Dear colleague,

For your electron-blocking layers we need the band gap of AlInGaN along the compositions that share the in-plane lattice parameter of GaN. The five problems below build that gap and end with a layer composition.

Conventions: x_G, x_A and x_I are the fractions of group-III sites held by Ga, Al and In, so x_G + x_A + x_I = 1. The subscripts G, A and I also label the binaries GaN, AlN and InN. I write the alloy as Ga(1−y)[In(s)Al(1−s)](y)N, which means

x_G = 1 − y,  x_I = s y,  x_A = (1 − s) y.

Thus y is the share of sites not held by Ga, and s is the In share within y. Gaps and lattice parameters refer to unstrained wurtzite crystals at 300 K. A positive bowing parameter lowers the gap.

PROBLEM 1. The matched line

Let the in-plane lattice parameter follow Vegard's law, a = x_G a_G + x_A a_A + x_I a_I, with a_A < a_G < a_I. Which s keeps a = a_G at every y?

Solution. Inserting the fractions gives

a − a_G = y [s a_I + (1 − s) a_A − a_G].

For y > 0 this vanishes when the bracket does, so

s = (a_G − a_A)/(a_I − a_A).

The ordering of the three parameters puts s between 0 and 1. Since y has dropped out, the matched compositions form a straight line from GaN (y = 0) to matched InAlN (y = 1). Along it the ratio x_I/x_A = s/(1 − s) in the solid stays fixed, and y alone moves the composition.

For the model alloy I use the assumed values a_G = 3.19 Å, a_A = 3.11 Å and a_I = 3.54 Å. They give s = 0.186.

PROBLEM 2. The gap of the quaternary

Suppose the gap is a polynomial of at most second degree in the fractions. Show that the three binary gaps and the three ternary bowing parameters determine it. The bowing parameter b_ij is defined on the ternary with fractions x and 1 − x by

E = x E_i + (1 − x) E_j − b_ij x(1 − x).

Solution. Because the fractions sum to 1, a constant term may be multiplied by (x_G + x_A + x_I)² and a linear term by (x_G + x_A + x_I). Every such polynomial therefore takes the form

E = Σ_i q_ii x_i² + Σ_(i<j) q_ij x_i x_j.

At a binary, one fraction is 1 and the others are 0, hence q_ii = E_i. On a ternary edge, x² = x − x(1 − x) and (1 − x)² = (1 − x) − x(1 − x), so

E = x E_i + (1 − x) E_j − (E_i + E_j − q_ij) x(1 − x).

Comparison with the definition gives b_ij = E_i + E_j − q_ij, which fixes the last three coefficients.

Inside the quaternary, x_i² = x_i − Σ_(j≠i) x_i x_j. Each pair then collects −E_i − E_j + q_ij = −b_ij, and

E = x_G E_G + x_A E_A + x_I E_I − b_IG x_I x_G − b_AG x_A x_G − b_AI x_A x_I.

PROBLEM 3. The gap along the line

Write this gap as a function of y at fixed s, using the gap E_m of the matched InAlN as one end point.

Solution. Inserting the fractions gives

E(y) = (1 − y)E_G + y[s E_I + (1 − s)E_A] − y(1 − y)[s b_IG + (1 − s)b_AG] − y² s(1 − s)b_AI.

At y = 1 this becomes

E_m = s E_I + (1 − s)E_A − s(1 − s)b_AI.

The square bracket after the first y is therefore E_m + s(1 − s)b_AI. The Al–In terms combine to

(y − y²) s(1 − s)b_AI = y(1 − y) s(1 − s)b_AI,

and the gap takes the form

E(y) = (1 − y)E_G + y E_m − B y(1 − y),
B = s b_IG + (1 − s)b_AG − s(1 − s)b_AI.

The minus sign in B has a plain origin. The end point E_m already contains the Al–In bowing in full, and the term y E_m carries it in proportion to y. The pair product x_A x_I grows as y², so the difference y − y² has to be given back.

PROBLEM 4. From a wanted gap to a composition

Let D = E_m − E_G and let δ be the wanted excess of the layer gap over E_G. When does each δ between 0 and D belong to one y, and what is that y?

Solution. The slope is

dE/dy = D − B(1 − 2y).

It is linear in y and runs from D − B at GaN to D + B at matched InAlN. Both ends are positive when |B| < D. Under that condition E rises all the way from E_G to E_m, and each δ in the interval has one y.

The equation to solve is δ = y(D − B + B y). Squaring the slope and using this equation gives

(D − B + 2B y)² = (D − B)² + 4B δ.

As the slope is positive, it equals the positive root

S = √[(D − B)² + 4B δ].

Hence B y = (S − D + B)/2. Put into δ = y(D − B + B y), this yields

y = 2δ/(D − B + S).

The form holds for either sign of B and also for B = 0, where it reduces to y = δ/D. The root S is at the same time the slope dE/dy at the chosen composition.

PROBLEM 5. An electron-blocking layer matched to GaN

Find the composition of a matched layer whose conduction-band edge lies 0.3 eV above that of the adjoining unstrained GaN. Take flat bands on both sides, and let a fixed fraction f of the gap difference appear in the conduction band. Then find what small composition errors do.

Solution. The layer has a = a_G, so growing it coherently on GaN imposes no in-plane misfit strain. With its top surface free of stress it is unstrained, and E(y) applies without a strain correction.

The gap of GaN is E_G = 3.44 eV (compiled value, Wing 2021). The other inputs are assumed parameters of the model alloy:

E_A = 6.1 eV,  E_I = 0.7 eV
b_IG = 1.4 eV,  b_AG = 0.8 eV,  b_AI = 3.5 eV
f = 0.7

With s from Problem 1 they give

E_m = 4.57 eV,  D = 1.13 eV,  B = 0.382 eV.

Here |B| < D, so the composition is unique. The required gap excess is δ = 0.3 eV / f = 0.429 eV, which lies below D. The root is S = 1.10 eV, and

y = 0.465.

The layer composition is therefore

x_G = 0.535,  x_A = 0.379,  x_I = 0.0866,

with a gap of 3.87 eV.

Two shortcuts can be checked against this result.

(a) Setting B = 0 would suggest y = δ/D = 0.381. A layer grown to that value has a conduction-band step of f[δ − B y(1 − y)] = 0.237 eV, which is below the target.

(b) Dropping the term −s(1 − s)b_AI from B would give the Al–In bowing the weight y instead of y². At the composition found above, the calculated gap would come out too low by s(1 − s)b_AI y(1 − y) = 132 meV.

The share y of sites not held by Ga runs from GaN to matched InAlN in the plot, which shows the conduction-band step f[E(y) − E_G] for the full gap and for both shortcuts, with s = 0.186 and f = 0.7 held fixed. The full curve reaches the target of 0.3 eV at y = 0.465. Between the common end points, shortcut (a) overestimates the step and shortcut (b) underestimates it.

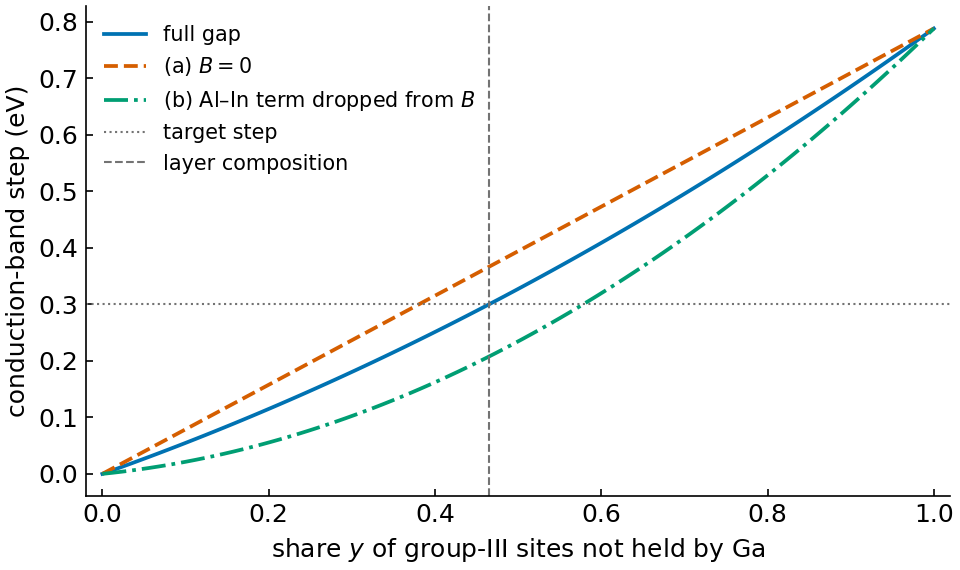

Now the composition errors, to first order. An error Δy = 0.01 at fixed s leaves the layer matched and changes the step by

f S Δy = 7.69 meV.

An error Δs at fixed y takes the layer off the line. Its unstrained lattice parameter changes by the relative amount

Δa/a_G = y(a_I − a_A)Δs/a_G,

and differentiating the gap of Problem 3 with respect to s gives the change in its unstrained gap:

ΔE = y[E_I − E_A + (b_AG − b_IG)(1 − y) − b_AI(1 − 2s)y]Δs.

For Δs = 0.01 these are Δa/a_G = 6.27 × 10⁻⁴ and ΔE = −31.4 meV. An indium excess within the Al–In share thus costs both the match and part of the gap.

For this model alloy, then, the recipe is to hold x_I/x_A at 0.229 in the solid and to set the step through the gallium fraction, here 0.535.